How long does an isopropanol droplet last between nozzle and wafer?

A wafer dryer sprays isopropanol into nitrogen. The droplets drift with the gas for 30 mm at 1.5 m/s before they reach the wafer. If diffusion through the gas limits evaporation, I get a lifetime proportional to r0², where r0 is the initial radius. If the flow is free-molecular, I get a lifetime proportional to r0. What is the lifetime when both resistances act, and how large may a droplet be if it has to vanish in flight?

ANSWER

The two resistances add, so the lifetime is a sum of your two laws:

t = [r0²/(2D) + 4r0/(a c)] / (v Δn)

Here D is the diffusion coefficient of the vapour in the gas, a the accommodation coefficient (the fraction of striking vapour molecules that the liquid takes up), c the mean speed of the vapour molecules and v the volume per molecule in the liquid. The density deficit is Δn = ns − n∞, where ns is the saturation number density of the vapour and n∞ its number density far from the droplet.

The premises are these:

• Droplet and gas stay at one temperature T.
• ns and n∞ are constant, so the effect of curvature on ns is left out.
• The droplet is a sphere of pure liquid at rest relative to the gas.
• The vapour is dilute, and the radial bulk flow of the gas is left out.
• The vapour profile is steady at each instant.

The six problems below build the formula and then apply it to a model of your dryer. Rates J count molecules per unit time and are positive when they leave the droplet.

PROBLEM 1: The surface law

Vapour of number density n has a Maxwell velocity distribution without drift. How many molecules strike unit area per unit time, expressed through the mean speed c? What is the net evaporation rate of a droplet of radius r if the vapour density right at its surface is n1?

Solution. Let m be the molecular mass and s² = kT/m. The velocity component u towards the surface has the probability density exp(−u²/(2s²)) / (s√(2π)). Molecules with u > 0 arrive at the rate n u per unit area, so the flux is

n ∫₀^∞ u exp(−u²/(2s²)) du / (s√(2π)) = n s/√(2π).

The mean speed follows from the distribution of the speed q:

c = ∫₀^∞ q · 4πq² exp(−q²/(2s²)) dq / (2πs²)^(3/2) = s√(8/π) = √(8kT/(πm)).

Dividing the flux by n c gives 1/4, so the striking flux is n c/4.

At saturation the liquid takes up a ns c/4 molecules per unit area and time. Equilibrium requires it to emit the same number. The emission is taken to depend on the liquid and its temperature alone, so it stays at a ns c/4 when the vapour density at the surface changes to n1. The uptake is then a n1 c/4, if the drift of the vapour is left out of the striking flux. The difference, multiplied by the area 4πr², is the surface law:

J = πr² a c (ns − n1).

PROBLEM 2: The diffusion law

The vapour density is n1 at the surface of the droplet and n∞ far away. Find the rate at which vapour diffuses outwards.

Solution. Let ρ be the distance from the centre. Fick's law gives the rate through a sphere of radius ρ:

J = −4πρ² D dn/dρ.

In a steady profile no vapour accumulates between two spheres, so J is the same at every ρ. Separating the variables and integrating from r to infinity gives

n1 − n∞ = (J/(4πD)) ∫ᵣ^∞ dρ/ρ² = J/(4πDr).

The diffusion law is therefore

J = 4πrD (n1 − n∞),

and the profile is n(ρ) = n∞ + (n1 − n∞) r/ρ.

PROBLEM 3: Two resistances in series

The density n1 is unknown. Eliminate it and find J in terms of Δn.

Solution. The molecules that leave the surface are the ones that diffuse away, so J is the same in both laws. Written as density drops, the laws read

ns − n1 = J/(πr² a c)
n1 − n∞ = J/(4πrD).

Their sum no longer contains n1:

Δn = J [1/(πr² a c) + 1/(4πrD)].

The bracket is the sum of a surface resistance and a diffusion resistance. Their ratio, surface to diffusion, is 4D/(a c r). This defines a length

r* = 4D/(a c),

at which the two resistances are equal. Solving for J gives

J = 4πD Δn r²/(r + r*).

Inserting J in the diffusion law gives the density at the surface:

n1 = (r ns + r* n∞)/(r + r*).

For r ≫ r* the surface density approaches saturation, and the density drop lies in the gas. For r ≪ r* it approaches n∞, and the drop lies at the surface.

PROBLEM 4: The lifetime

Find the radius as a function of time and the time at which the droplet is gone.

Solution. Each departing molecule removes the volume v from the liquid. The volume 4πr³/3 changes at the rate 4πr² dr/dt, hence

4πr² dr/dt = −vJ.

With J from Problem 3 the factor 4πr² cancels:

dr/dt = −D v Δn/(r + r*).

Separating the variables gives (r + r*) dr = −D v Δn dt. Integration from the initial radius r0 at time zero to the radius r at time t yields

(r + r*)² = (r0 + r*)² − 2D v Δn t.

The positive root is the radius:

r(t) = −r* + √[(r0 + r*)² − 2D v Δn t].

Setting r = 0 gives the lifetime

t = (r0² + 2r* r0)/(2D v Δn).

Replacing r* by 4D/(a c) turns this into

t = [r0²/(2D) + 4r0/(a c)] / (v Δn),

which is the formula at the top. The first term is the lifetime with the diffusion resistance alone, the second the lifetime with the surface resistance alone. The times add because the resistances add at every radius on the way down.

PROBLEM 5: From r0² to r0

Show that the formula contains both of your laws. Find the radius at which their contributions are equal. Does a lifetime proportional to r0 prove that the flow is free-molecular?

Solution. The ratio of the surface term to the diffusion term is 2r*/r0. For r0 ≫ 2r* the lifetime approaches r0²/(2D v Δn). For r0 ≪ 2r* it approaches 4r0/(a c v Δn). The two terms are equal at

r0 = 2r*.

This is twice the radius at which the resistances are equal, because a droplet that starts at 2r* spends part of its life below r*.

The local exponent p = d(ln t)/d(ln r0) describes the passage between the two laws. Differentiating t ∝ r0² + 2r* r0 gives

p = 2(r0 + r*)/(r0 + 2r*).

It rises from 1 for small droplets to 2 for large ones and equals 3/2 at r0 = 2r*.

Now compare with free-molecular flow. There the droplet is much smaller than the mean free path λ, and vapour of the undisturbed density n∞ strikes it. Setting n1 = n∞ in the surface law gives J = πr² a c Δn. Then dr/dt = −a c v Δn/4, and the lifetime is 4r0/(a c v Δn). This is the small-droplet limit of the formula.

To connect λ with r*, define λ by the elementary kinetic relation D = λc/3. Then

r* = 4λ/(3a).

Since a is at most 1, r* is larger than λ. A droplet with r0 ≪ λ thus also satisfies r0 ≪ r*, and its lifetime is proportional to r0. The converse fails: if a ≪ 1, there are radii with λ ≪ r0 ≪ r*. Such a droplet sits in a gas that is dense on its own scale, yet its surface limits the rate. A lifetime proportional to r0 therefore proves surface control, and free-molecular flow is one way to get it.

PROBLEM 6: The spray in the dryer

Apply the result to a model of your dryer. Find the lifetimes of droplets with initial radii of 0.5 µm, 2 µm, 5 µm and 20 µm. Then find the largest droplet that vanishes before it reaches the wafer.

Solution. The molecular mass of isopropanol is 60.1 amu. The other parameters are assumed, so the results belong to this model spray:

• temperature T = 300 K
• accommodation coefficient a = 0.1
• diffusion coefficient D = 0.1 cm²/s
• liquid volume per molecule v = 0.13 nm³
• saturation density ns = 1.5 × 10¹⁸ cm⁻³
• vapour density far away n∞ = 5 × 10¹⁷ cm⁻³

The mean speed is c = √(8kT/(πm)) = 325 m/s. The deficit is Δn = 1.00 × 10¹⁸ cm⁻³, and the dimensionless product v Δn is 1.30 × 10⁻⁴. The crossover length is

r* = 4D/(a c) = 1.23 µm,

so the two terms of the lifetime are equal at r0 = 2r* = 2.46 µm.

The lifetimes are:

r0 = 0.5 µm: diffusion term 0.0962 ms + surface term 0.473 ms = 0.569 ms, exponent p = 1.17
r0 = 2 µm: diffusion term 1.54 ms + surface term 1.89 ms = 3.43 ms, exponent p = 1.45
r0 = 5 µm: diffusion term 9.62 ms + surface term 4.73 ms = 14.3 ms, exponent p = 1.67
r0 = 20 µm: diffusion term 154 ms + surface term 18.9 ms = 173 ms, exponent p = 1.89

The surface term is the larger one in the first two lines, the diffusion term in the last two. The mean free path defined in Problem 5 is λ = 3D/c = 92.3 nm, which is smaller than every radius in the list. The large surface terms here come from the small assumed a, and the flow around these droplets is not free-molecular at the start.

The steady-profile premise can be compared with these times. Vapour diffuses over one droplet radius in a time of order r0²/D. The lifetime is longer than its diffusion term r0²/(2D v Δn), so r0²/D is less than the fraction 2v Δn = 2.60 × 10⁻⁴ of the lifetime.

Now the flight. The time available is τ = 30 mm / (1.5 m/s) = 20 ms. Setting the lifetime equal to τ gives a quadratic equation,

r0² + 2r* r0 − 2D v Δn τ = 0,

whose positive root is the largest initial radius that vanishes in flight:

r_max = −r* + √(r*² + 2D v Δn τ) = 6.08 µm.

Diffusion alone would give the larger value

r_diff = √(2D v Δn τ) = 7.21 µm.

Droplets with radii between these two values are dry on arrival according to the r0² law, and still liquid according to the full formula. Take one that starts at r_diff. Inserting r0 = r_diff and t = τ in the r(t) of Problem 4 gives its radius at the wafer:

r(τ) = −r* + √(r*² + 2r* r_diff) = 3.16 µm.

It still carries 8.40 % of its initial volume.

The lifetime t in the model spray is plotted against the initial radius r0, together with its diffusion and surface terms, at fixed T = 300 K, a = 0.1, D = 0.1 cm²/s and v Δn = 1.30 × 10⁻⁴. The two terms cross at r0 = 2r*, where the full lifetime passes from the surface law towards the diffusion law. It reaches the flight time τ at r_max = 6.08 µm, while the diffusion term alone reaches it only at r_diff = 7.21 µm.

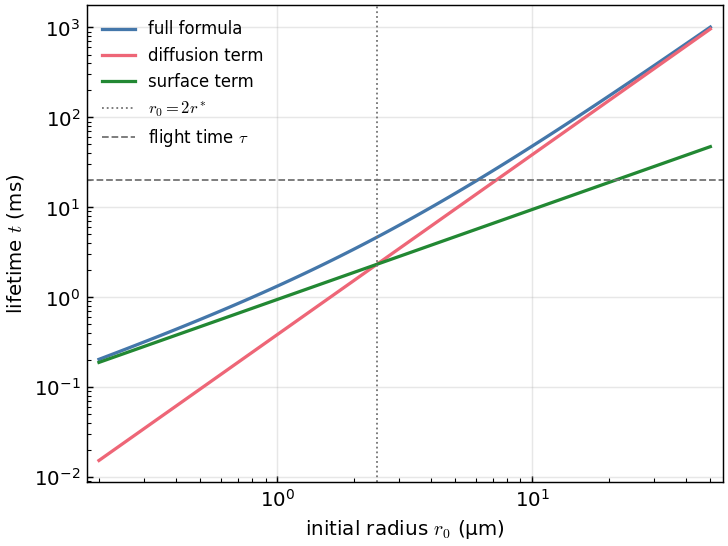

The assumed accommodation coefficient sets the gap between the two limits. With a = 1 and all other parameters unchanged, r* falls to 0.123 µm and r_max rises to 7.09 µm, closer to the diffusion value.

For the model spray, r_max is the upper limit on the initial radius. Under the stated premises, a droplet below that limit is gone before it reaches the wafer, and a droplet above it arrives as liquid.